\section*{Two sites, two planes: bias and noise of transport-of-intensity phase retrieval}

\subsection*{What I model}

I want the height of a nanometre step on silicon from two defocused images, taken in reflection at 633~nm. The smallest periodic model has two sites. With one site the surface has no lateral structure, so defocus changes nothing; with two sites there is one nonzero spatial frequency.

The sites lie at $x=0$ and $x=p/2$ in a period $p$. Site 0 has height $-h/2$ and site 1 has height $+h/2$. My premises are these:

\begin{itemize}
\item Illumination is coherent, monochromatic and at normal incidence. Both sites have the same complex reflection coefficient, which I divide out, so the in-focus intensity at each site is 1.
\item The relay is ideal, has unit magnification and passes the modes I keep. Propagation is scalar and paraxial.
\item Waves go as $e^{i(kz-\omega t)}$ with $k=2\pi/\lambda$, and $z>0$ is downstream of focus.
\end{itemize}

A raised site shortens the reflected path by twice its height, so its phase is $\varphi_n=-4\pi h_n/\lambda$. This gives
\begin{equation}
\varphi_n=(-1)^n a,\qquad a=\frac{2\pi h}{\lambda},\qquad n=0,1 .
\end{equation}

For numbers I use an assumed step $h=$ 2~nm and an assumed period $p=$ 20~$\mu$m. Then $a=$ 0.0199~rad.

\subsection*{Propagation in closed form}

The site field splits into a uniform mode and a staggered mode:
\begin{equation}
U_n(0)=e^{i(-1)^n a}=\cos a+i(-1)^n\sin a .
\end{equation}
The staggered mode is $\cos(2\pi f x)$ read at the two sites, with $f=1/p$. After the common factor $e^{ikz}$ is dropped, paraxial propagation multiplies a mode of frequency $f$ by $e^{-iq}$, where
\begin{equation}
q=\pi\lambda z f^2 .
\end{equation}
The uniform mode is unchanged. In the site basis the propagator is therefore the matrix
\begin{equation}
K(q)=\frac12\begin{pmatrix}1+e^{-iq}&1-e^{-iq}\\[2pt]1-e^{-iq}&1+e^{-iq}\end{pmatrix}
=\exp\!\left[-\frac{iq}{2}(1-X)\right],
\end{equation}
with $X$ the exchange of the two sites. Applying it to the field gives
\begin{equation}
U_n(z)=\cos a+i(-1)^n e^{-iq}\sin a .
\end{equation}
Since $i e^{-iq}=\sin q+i\cos q$, the intensities at the two defocus positions are
\begin{equation}
I_n(\pm z)=1\pm(-1)^n\sin 2a\,\sin q .
\label{eq:int}
\end{equation}
No expansion in $a$ or $q$ has been made. For $0<a<\pi/2$ and $0<q<\pi$ the raised site is the darker one downstream, as it should be for a wavefront that bulges forward there.

I also check what happens between the sites. The two-mode field is $\cos a+i\sin a\,e^{-iq}\cos(2\pi fx)$, and its intensity is
\begin{equation}
I(x,z)=\cos^2a+\sin^2a\cos^2(2\pi fx)+\sin2a\,\sin q\,\cos(2\pi fx).
\end{equation}
So the model is a pure phase object at its sites, while between them the in-focus intensity departs from 1 at order $a^2$. The first two terms are even in $z$ and drop out of the difference of the two images.

\subsection*{The retrieval step}

The transport-of-intensity equation in one lateral dimension reads
\begin{equation}
k\,\frac{\partial I}{\partial z}=-\frac{\partial}{\partial x}\left(I\,\frac{\partial\varphi}{\partial x}\right).
\end{equation}
I use its form for uniform intensity $I=1$, and I replace the derivative at focus by the two-plane difference quotient. At frequency $f$ the second derivative becomes $-(2\pi f)^2$, so the recovered phase is
\begin{equation}
\varphi_{\rm rec}=\frac{k}{4\pi^2f^2}\,\frac{I(+z)-I(-z)}{2z}
=\frac{I(+z)-I(-z)}{4q}.
\label{eq:inv}
\end{equation}
The uniform phase has $f=0$ and is left undetermined. The step height needs just the phase difference between the sites, so this costs me nothing.

I collect the four readings in the staggered signal
\begin{equation}
D=\frac12\Big\{[I_0(+z)-I_0(-z)]-[I_1(+z)-I_1(-z)]\Big\}=2\sin2a\,\sin q .
\end{equation}
The recovered amplitude is then
\begin{equation}
a_{\rm rec}=\frac{D}{4q}=a\;\frac{\sin2a}{2a}\;\frac{\sin q}{q}.
\label{eq:bias}
\end{equation}
The bias has two separate factors. The first depends on the phase and tends to 1 as $a\to0$. The second depends on the defocus and is what remains for a weak object. For my step the first factor lies 0.0263 percent below 1.

\subsection*{Noise from four readings}

Let each of the four readings carry an independent error of zero mean and standard deviation $s$, relative to the in-focus intensity 1. In $D$ each reading has weight $\pm\frac12$, so the variance of $D$ is $4\cdot\frac14 s^2=s^2$. Hence
\begin{equation}
\sigma(a_{\rm rec})=\frac{s}{4q}.
\label{eq:noisea}
\end{equation}
To compare this with a statement about Fourier coefficients I must fix their normalisation. I use the unitary one, in which the staggered mode is $(1,-1)/\sqrt2$. The pattern $(-1)^na$ then has coefficient $\hat\varphi=\sqrt2\,a$, and
\begin{equation}
\sigma(\hat\varphi_{\rm rec})=\sqrt2\,\frac{s}{4q}=\frac{s}{2\sqrt2\,q}.
\label{eq:noisef}
\end{equation}

\subsection*{The general statement}

Now I take any real weak phase $\varphi(x)$ and keep first order, $U(x,0)=1+i\varphi(x)$. After propagation $U=1+i\psi$, where $\psi$ has the spectrum $\hat\varphi(f)e^{-iq}$. To first order the intensity is $1+i(\psi-\psi^*)$. Because $\varphi$ is real and $q$ is even in $f$, the spectrum of $\psi^*$ is $\hat\varphi(f)e^{+iq}$. The intensity change therefore has the spectrum
\begin{equation}
\widehat{\delta I}(f,\pm z)=i\hat\varphi(f)\left(e^{\mp iq}-e^{\pm iq}\right)=\pm2\hat\varphi(f)\sin q .
\end{equation}
Putting this into (\ref{eq:inv}) gives, for every $f\neq0$,
\begin{equation}
\boxed{\;\langle\hat\varphi_{\rm rec}(f)\rangle=\frac{\sin q}{q}\,\hat\varphi(f),\qquad
\sigma(\hat\varphi_{\rm rec})=\frac{s}{2\sqrt2\,q},\qquad q=\pi\lambda zf^2>0\;}
\label{eq:gen}
\end{equation}
The noise part holds for errors that are independent between pixels and planes, with standard deviation $s$ per pixel. A unitary transform leaves $s$ unchanged, the difference of two planes gives $\sqrt2\,s$, and division by $4q$ gives the result.

The two-site model agrees. Its noise (\ref{eq:noisef}) is the general one for any $a$, and its bias (\ref{eq:bias}) becomes the general one as $a\to0$. The extra factor $\sin2a/2a$ is the model's own record of a finite phase.

\subsection*{Numbers for the step}

The height follows from $h_{\rm rec}=\lambda a_{\rm rec}/2\pi$, so
\begin{equation}
h-\langle h_{\rm rec}\rangle=h\left(1-\frac{\sin2a}{2a}\frac{\sin q}{q}\right),\qquad
\sigma_h=\frac{\lambda s}{8\pi q}.
\end{equation}
I assume $s=$ 0.001 and four defocus distances. The last column is the root of the summed squares of shortfall and noise.

\begin{center}
\begin{tabular}{rrrrrr}
$z$ ($\mu$m) & $q$ & $\sin q/q$ & shortfall (nm) & $\sigma_h$ (nm) & total (nm)\\
\hline
30 & 0.149 & 0.996 & 0.00793 & 0.169 & 0.169\\
75 & 0.373 & 0.977 & 0.0465 & 0.0675 & 0.0820\\
150 & 0.746 & 0.910 & 0.181 & 0.0338 & 0.184\\
300 & 1.49 & 0.668 & 0.664 & 0.0169 & 0.664
\end{tabular}
\end{center}

In the first row noise is the larger error; in the last row it is the shortfall. There is a best distance between them, and I can get it in closed form to leading order.

\subsection*{Best defocus without correction}

For small $a$ and $q$ the relative shortfall is $q^2/6$. The mean squared error of $a_{\rm rec}$ is then
\begin{equation}
M(q)=\frac{a^2q^4}{36}+\frac{s^2}{16q^2}.
\end{equation}
Setting $M'(q)=0$ gives $a^2q^3/9=s^2/(8q^3)$, so
\begin{equation}
q_*=\left(\frac{9s^2}{8a^2}\right)^{1/6},\qquad z_*=\frac{p^2q_*}{\pi\lambda}.
\end{equation}
At this point the variance is twice the squared bias. The best distance grows as $p^2$ and as the cube root of $s/a$.

The formula gives $q_*=$ 0.377 and $z_*=$ 75.8~$\mu$m. Minimising the full two-site error numerically on $0<q<\pi/2$ gives $q=$ 0.377, a difference of 0.18 percent. At the full minimum the shortfall is 0.0476~nm, the noise is 0.0668~nm and the total is 0.0820~nm.

Which defocus distance gives the smallest total height error when the retrieval is left uncorrected? The plot shows the shortfall, the noise and their root summed square against $z$, from the full two-site expressions with $h=$ 2~nm, $p=$ 20~$\mu$m, $\lambda=$ 633~nm and $s=$ 0.001 held fixed. The noise falls and the shortfall rises with $z$, and the total is smallest at 75.9~$\mu$m, a little before the two curves cross.

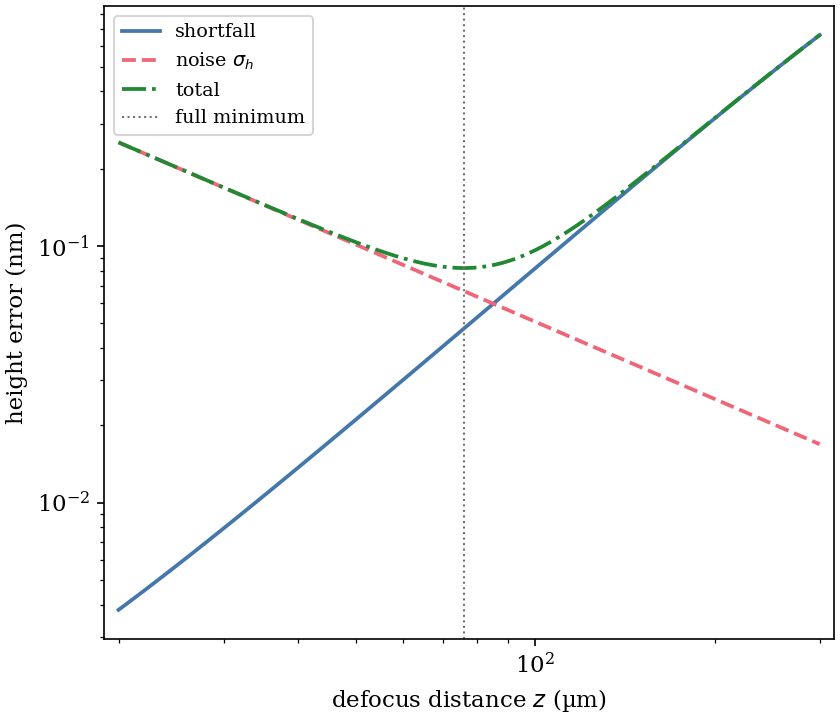

\subsection*{Dividing by the sine instead}

Since I know $q$, I can replace the divisor $4q$ by $4\sin q$ for $0<q<\pi$:
\begin{equation}
a_{\rm c}=\frac{D}{4\sin q},\qquad \langle a_{\rm c}\rangle=\frac{\sin2a}{2},\qquad
\sigma(a_{\rm c})=\frac{s}{4\sin q}.
\end{equation}
The defocus bias is gone, and the noise is smallest at $q=\pi/2$, that is at $z=p^2/2\lambda=$ 316~$\mu$m. There the height noise is $\lambda s/8\pi=$ 0.0252~nm, which is below the total error of the uncorrected optimum. The remaining shortfall $h(1-\sin2a/2a)$ is smaller than this noise for my step.

The correction does not improve the ratio of mean signal to noise at a given $q$, because it rescales both alike. In the general weak case that ratio is $2\sqrt2\,|\hat\varphi||\sin q|/s$ with either divisor. It vanishes at $q=\pi$, where neither image carries the staggered phase to first order.

\subsection*{What this means for square terraces}

A weak surface with square terraces of equal width contains the odd harmonics $mf$. By (\ref{eq:gen}) each has its own parameter $q_m=m^2q$. The third harmonic has $q_3=9q$, and its factor turns negative once $q$ exceeds $\pi/9$, that is beyond
\begin{equation}
z=\frac{p^2}{9\lambda},
\end{equation}
which is 70.2~$\mu$m here. The full minimum found above lies beyond this distance. There the uncorrected retrieval returns the third harmonic with reversed sign and with 7.41 percent of its amplitude. So a defocus tuned to the fundamental distorts the edge profile, and for the terrace shape I have to choose $z$ with the highest harmonic I want to keep, or divide each harmonic by its own sine away from the zeros.